# Solvation of a solvent-sized dipole in the mean spherical approximation

**Model.** Gaussian units are used, with $\beta=1/k_BT$. The solvent is a classical, isotropic fluid of hard spheres of diameter $\sigma$ and number density $\rho$. Each sphere carries a central, non-polarizable point dipole of magnitude $\mu$. The solute, at infinite dilution, is a sphere of the same diameter with dipole $m$. Its electrostatic solvation free energy $\Delta G_{\rm el}$ is the change in its chemical potential when its dipole is raised from $0$ to $m$. Define

$$\eta=\frac{\pi\rho\sigma^3}{6},\qquad y=\frac{4\pi\beta\rho\mu^2}{9}.$$

For two dipoles along unit vectors $\mathbf s_1,\mathbf s_2$, a distance $r$ apart along the unit vector $\mathbf n$, set

$$\Delta=\mathbf s_1\cdot\mathbf s_2,\qquad D=3(\mathbf s_1\cdot\mathbf n)(\mathbf s_2\cdot\mathbf n)-\Delta .$$

For $r>\sigma$ the pair energy is $u=-\mu^2D/r^3$ between solvent particles and $u^0=-m\mu D/r^3$ between solute and solvent. A superscript $0$ marks solute–solvent quantities, and $\langle\cdots\rangle$ is the normalized average over orientations.

**Closure.** The total and direct correlation functions $h$ and $c$ obey the Ornstein–Zernike (OZ) equation

$$h(12)=c(12)+\rho\int d^3r_3\,\langle h(13)\,c(32)\rangle_3 . \tag{1}$$

The mean spherical approximation (MSA) closes it with

$$h=-1\quad(r<\sigma),\qquad c=-\beta u\quad(r>\sigma). \tag{2}$$

Each correlation function $f$ is sought in the form

$$f=f_S(r)+f_\Delta(r)\,\Delta+f_D(r)\,D .$$

## Problem 1. The solute–solvent energy

Express the mean solute–solvent energy $U(m)$ through one radial integral.

**Solution.** Write $D=\mathbf s_1\cdot\mathsf M\,\mathbf s_2$, where $\mathsf M=3\mathbf n\mathbf n-\mathsf 1$ has eigenvalues $2,-1,-1$. The components of a unit vector satisfy $\langle s_i\rangle=0$ and $\langle s_is_j\rangle=\delta_{ij}/3$. Hence

$$\langle D\rangle=0,\qquad \langle\Delta D\rangle=\tfrac19\operatorname{tr}\mathsf M=0,\qquad \langle D^2\rangle=\tfrac19\operatorname{tr}\mathsf M^2=\tfrac23 .$$

In $U=\rho\int d^3r\,\langle(1+h^0)u^0\rangle$ the average therefore selects $h_D^0$:

$$U(m)=-\frac{8\pi}{3}\rho\,m\mu\,\kappa^0,\qquad \kappa^0=\int_\sigma^\infty\frac{h_D^0(r)}{r}\,dr . \tag{3}$$

The same integral over the solvent function $h_D$ is called $\kappa$.

## Problem 2. Decoupling the OZ equation

Reduce the orientation-dependent part of (1) to two scalar equations.

**Solution.** A tilde denotes the three-dimensional Fourier transform, and $j_l$ is a spherical Bessel function. By the plane-wave expansion, $f_D(r)D$ transforms into

$$-4\pi\int_0^\infty r^2j_2(kr)f_D(r)\,dr$$

times $D$ evaluated with $\mathbf n$ along $\mathbf k$. Introduce

$$\hat f_D(r)=f_D(r)-3F(r),\qquad F(r)=\int_r^\infty\frac{f_D(t)}{t}\,dt . \tag{4}$$

Exchange the order of integration, and use $\int_0^t r^2j_0(kr)\,dr=t^2j_1(kt)/k$ and $j_0(x)-3j_1(x)/x=-j_2(x)$:

$$4\pi\int_0^\infty r^2j_0(kr)\hat f_D\,dr=-4\pi\int_0^\infty r^2j_2(kr)f_D\,dr .$$

The coefficient of $D$ in $k$-space is thus the ordinary transform of $\hat f_D$.

With $\mathbf k$ along $z$, the orientation-dependent part of $\tilde f$ is

$$\tilde f_L\,s_{1z}s_{2z}+\tilde f_T\,(s_{1x}s_{2x}+s_{1y}s_{2y}),$$

with longitudinal and transverse functions

$$f_L=f_\Delta+2\hat f_D,\qquad f_T=f_\Delta-\hat f_D .$$

The average over $\mathbf s_3$ in (1) separates $f_S$ from this part. It also separates the Cartesian components and gives each a factor $1/3$:

$$\tilde h_a=\tilde c_a+\frac{\rho}{3}\,\tilde h_a\tilde c_a,\qquad a=L,T. \tag{5}$$

## Problem 3. Two hard-sphere problems

Show that each of the equations (5) is a Percus–Yevick (PY) hard-sphere problem, and find $\tilde c_L(0)$ and $\tilde c_T(0)$.

**Solution.** Inside the core, (2) gives $h_\Delta=h_D=0$, so $\hat h_D=-3\kappa$ by (4). Therefore

$$h_L=-6\kappa,\qquad h_T=3\kappa\qquad(r<\sigma).$$

Outside the core, $c_\Delta=0$ and $c_D=\beta\mu^2/r^3$. For this function $3F=c_D$, so $\hat c_D=0$ and

$$c_L=c_T=0\qquad(r>\sigma).$$

Divide the $L$ functions by $6\kappa$ and the $T$ functions by $-3\kappa$. Each scaled pair $H,C$ satisfies

$$\tilde H=\tilde C+\rho'\tilde H\tilde C,\qquad H=-1\ \ (r<\sigma),\qquad C=0\ \ (r>\sigma).$$

This is the PY problem at density $\rho'=2\kappa\rho$ for $L$ and $\rho'=-\kappa\rho$ for $T$. With

$$\xi=\kappa\eta ,$$

the packing fractions $\phi=\pi\rho'\sigma^3/6$ are $2\xi$ and $-\xi$.

The PY solution for $x=r/\sigma<1$ is

$$C=-q(\phi)\left(1+\frac{\phi x^3}{2}\right)+\frac{6\phi(1+\phi/2)^2}{(1-\phi)^4}\,x,\qquad q(\phi)=\frac{(1+2\phi)^2}{(1-\phi)^4}.$$

We take this branch, which passes through $\phi=0$, on the interval $-1/2<\phi<1$. Integration gives

$$1-\rho'\tilde C(0)=1-24\phi\int_0^1x^2C\,dx=q(\phi).$$

Undoing the scaling,

$$1-\frac{\rho}{3}\tilde c_L(0)=q(2\xi),\qquad 1-\frac{\rho}{3}\tilde c_T(0)=q(-\xi). \tag{6}$$

## Problem 4. The equation for $\xi$

Fix $\xi$ from the dipolar tail of $c_D$, and show that the root is unique in $0\le\xi<1/2$.

**Solution.** Definition (4) implies $r^2\hat f_D=-d(r^3F)/dr$. For $c_D$, $F(\sigma)=\beta\mu^2/3\sigma^3$, so

$$4\pi\int_0^\sigma r^2\hat c_D\,dr=-4\pi\sigma^3F(\sigma)=-\frac{4\pi}{3}\beta\mu^2 .$$

Since $c_L-c_T=3\hat c_D$, it follows that $\tilde c_L(0)-\tilde c_T(0)=-4\pi\beta\mu^2$. Subtracting the two equations (6) gives $q(2\xi)-q(-\xi)=4\pi\beta\rho\mu^2/3$, that is

$$\boxed{\frac{(1+4\xi)^2}{(1-2\xi)^4}-\frac{(1-2\xi)^2}{(1+\xi)^4}=3y} \tag{7}$$

The derivative

$$q'(\phi)=\frac{4(1+2\phi)(2+\phi)}{(1-\phi)^5}$$

is positive for $-1/2<\phi<1$. The left side of (7) therefore rises monotonically from $0$ at $\xi=0$ to infinity as $\xi\to1/2$. Each $y\ge0$ has one root in this interval.

## Problem 5. Charging the solute

(a) Find $\Delta G_{\rm el}$. (b) For $m=\mu$, compare it with the electrostatic chemical potential of the pure solvent obtained from its energy.

**Solution.** (a) At infinite dilution the solute–solvent OZ equation is

$$h^0(12)=c^0(12)+\rho\int d^3r_3\,\langle h^0(13)\,c(32)\rangle_3 ,$$

where $c$ belongs to the pure solvent and is independent of $m$. The equation is linear in $h^0$ and $c^0$. Its orientation-dependent part has the conditions

$$h^0_\Delta=h^0_D=0\quad(r<\sigma),\qquad c^0_\Delta=0,\quad c_D^0=\frac{\beta m\mu}{r^3}\quad(r>\sigma).$$

Because the diameters are equal, these are the solvent's conditions multiplied by $m/\mu$. The solvent's $\Delta$ and $D$ functions multiplied by $m/\mu$ therefore solve the problem, and $\kappa^0=(m/\mu)\,\xi/\eta$. Equation (3) becomes

$$U(m)=-\frac{8\pi}{3}\rho\,m^2\,\frac{\xi}{\eta}=-\frac{16\,\xi\,m^2}{\sigma^3}.$$

Scale the solute dipole to $\lambda m$. The coupling energy is linear in $\lambda$, so Kirkwood's charging formula reads

$$\Delta G_{\rm el}=\int_0^1\frac{U(\lambda m)}{\lambda}\,d\lambda=\frac12\,U(m).$$

Hence, within the MSA, for non-polarizable point dipoles in spheres of equal diameter and an infinitely dilute solute,

$$\boxed{\Delta G_{\rm el}=-\frac{8\,\xi\,m^2}{\sigma^3}} \tag{8}$$

with $\xi$ the root of (7).

(b) Counting each pair once, the electrostatic energy per volume of the solvent is $e=\rho\,U(\mu)/2$, so $\beta e=-18\,y\,\xi/\pi\sigma^3$. Let $f_{\rm el}$ be the electrostatic Helmholtz energy per volume. Integrating the Gibbs–Helmholtz relation $e=\partial(\beta f_{\rm el})/\partial\beta$ at fixed $\rho$, where $y\propto\beta$, gives

$$\beta f_{\rm el}=-\frac{18}{\pi\sigma^3}\int_0^y\xi(y')\,dy' .$$

At fixed temperature $y\propto\rho$, so

$$\frac{\partial f_{\rm el}}{\partial\rho}=-\frac{18\,y\,\xi}{\pi\sigma^3\beta\rho}=-\frac{8\,\xi\,\mu^2}{\sigma^3}.$$

This agrees with (8) at $m=\mu$.

## Problem 6. Comparison with the continuum

For a non-polarizable point dipole at the centre of a spherical cavity of radius $a$ in a continuum of dielectric constant $\varepsilon$, Onsager's result is

$$\Delta G_{\rm Ons}=-\frac{\varepsilon-1}{2\varepsilon+1}\,\frac{m^2}{a^3}. \tag{9}$$

Find the MSA value of $\varepsilon$ and the radius at which (9) equals (8). Take the limits of small and large $y$.

**Solution.** For an infinite isotropic fluid of rigid point dipoles, the fluctuation formula is $1-1/\varepsilon=3yS_L(k\to0)$, with the longitudinal structure factor $S_L=1+\rho\tilde h_L/3$. By (5) and (6), $S_L(k\to0)=1/q(2\xi)$. With (7),

$$\varepsilon=\frac{q(2\xi)}{q(-\xi)}=\frac{(1+4\xi)^2(1+\xi)^4}{(1-2\xi)^6}. \tag{10}$$

Equating (8) and (9) defines the effective radius:

$$\left(\frac{a_{\rm eff}}{\sigma}\right)^3=\frac{\varepsilon-1}{8\xi\,(2\varepsilon+1)}. \tag{11}$$

*Small $y$.* From $q=1+8\phi+30\phi^2+\dots$, equation (7) reads $24\xi+90\xi^2+\dots=3y$. Inverting the series,

$$\Delta G_{\rm el}=-\left[y-\frac{15}{32}y^2+O(y^3)\right]\frac{m^2}{\sigma^3}.$$

Since $\varepsilon-1=3y/q(-\xi)\to3y$, equation (9) tends to $-y\,m^2/a^3$. The leading term $-y\,m^2/\sigma^3$ is thus the Onsager value for a cavity of radius $\sigma$.

This radius is the distance of closest approach of two centres. To lowest order the convolution in the OZ equation drops out, and $h_D^0=\beta m\mu/r^3$ for $r>\sigma$. Then $\kappa^0=\beta m\mu/3\sigma^3$, set by the lower limit in (3), and $U/2=-y\,m^2/\sigma^3$.

*Large $y$.* In the MSA equations $\xi\to1/2$ and $\varepsilon\to\infty$. Then $\Delta G_{\rm el}\to-4m^2/\sigma^3$, and $a_{\rm eff}\to\sigma/2$, the radius of the solute sphere.

## Problem 7. Acetone in an acetone-like solvent

Represent the acetone solute and the solvent by identical dipolar hard spheres. The assumed model parameters are $m=\mu=$ 2.9 D, $\sigma=$ 0.48 nm and $\rho=$ 8 nm⁻³. At $T=$ 300 K, find the model's $\Delta G_{\rm el}$. Compare it with the small-$y$ term and with (9) at both limiting radii.

**Solution.** The parameters give $\eta=$ 0.463 and $y=$ 2.27. The energy scale $m^2/\sigma^3$, taken per mole, is 4.58 kJ/mol.

The root of (7) is $\xi=$ 0.1254, and (10) gives the model's dielectric constant, $\varepsilon=$ 20.4. The mean solute–solvent energy is $U=$ −9.19 kJ/mol, and the free energy is half of it. Both Onsager entries below use the model's $\varepsilon$.

| Formula | Free energy (kJ/mol) |
|---|---|
| MSA, equation (8) | −4.59 |
| Small-$y$ term, $-y\,m^2/\sigma^3$ | −10.4 |
| Onsager, $a=\sigma$ | −2.13 |
| Onsager, $a=\sigma/2$ | −17.0 |

The small-$y$ term exceeds the MSA value in magnitude by a factor of 2.26. The two Onsager values bracket the MSA value. By (11), the continuum reproduces it at $a_{\rm eff}=$ 0.371 nm, or 0.774 times $\sigma$.

The figure compares the MSA result with the small-$y$ term and the two Onsager values as the solvent dipole $\mu$ varies at fixed $\sigma=$ 0.48 nm, $\rho=$ 8 nm⁻³ and $T=$ 300 K, with $\varepsilon$ taken from (10). For weak dipoles the MSA curve merges with the small-$y$ term and with Onsager's result for $a=\sigma$. For stronger dipoles the small-$y$ term grows without bound and both Onsager curves level off, while the MSA curve stays between these two and rises slowly toward the one for $a=\sigma/2$.

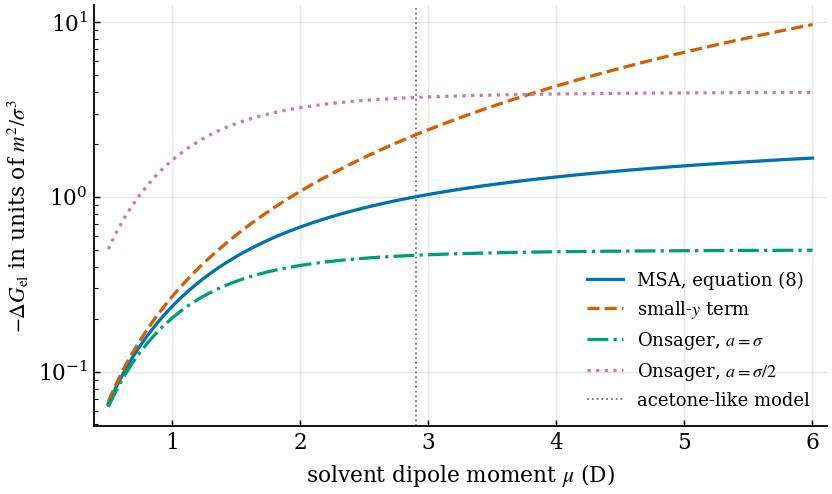

For the acetone-like model, $\Delta G_{\rm el}=$ **−4.59 kJ/mol**, which is −1.84 $k_BT$ per solute molecule.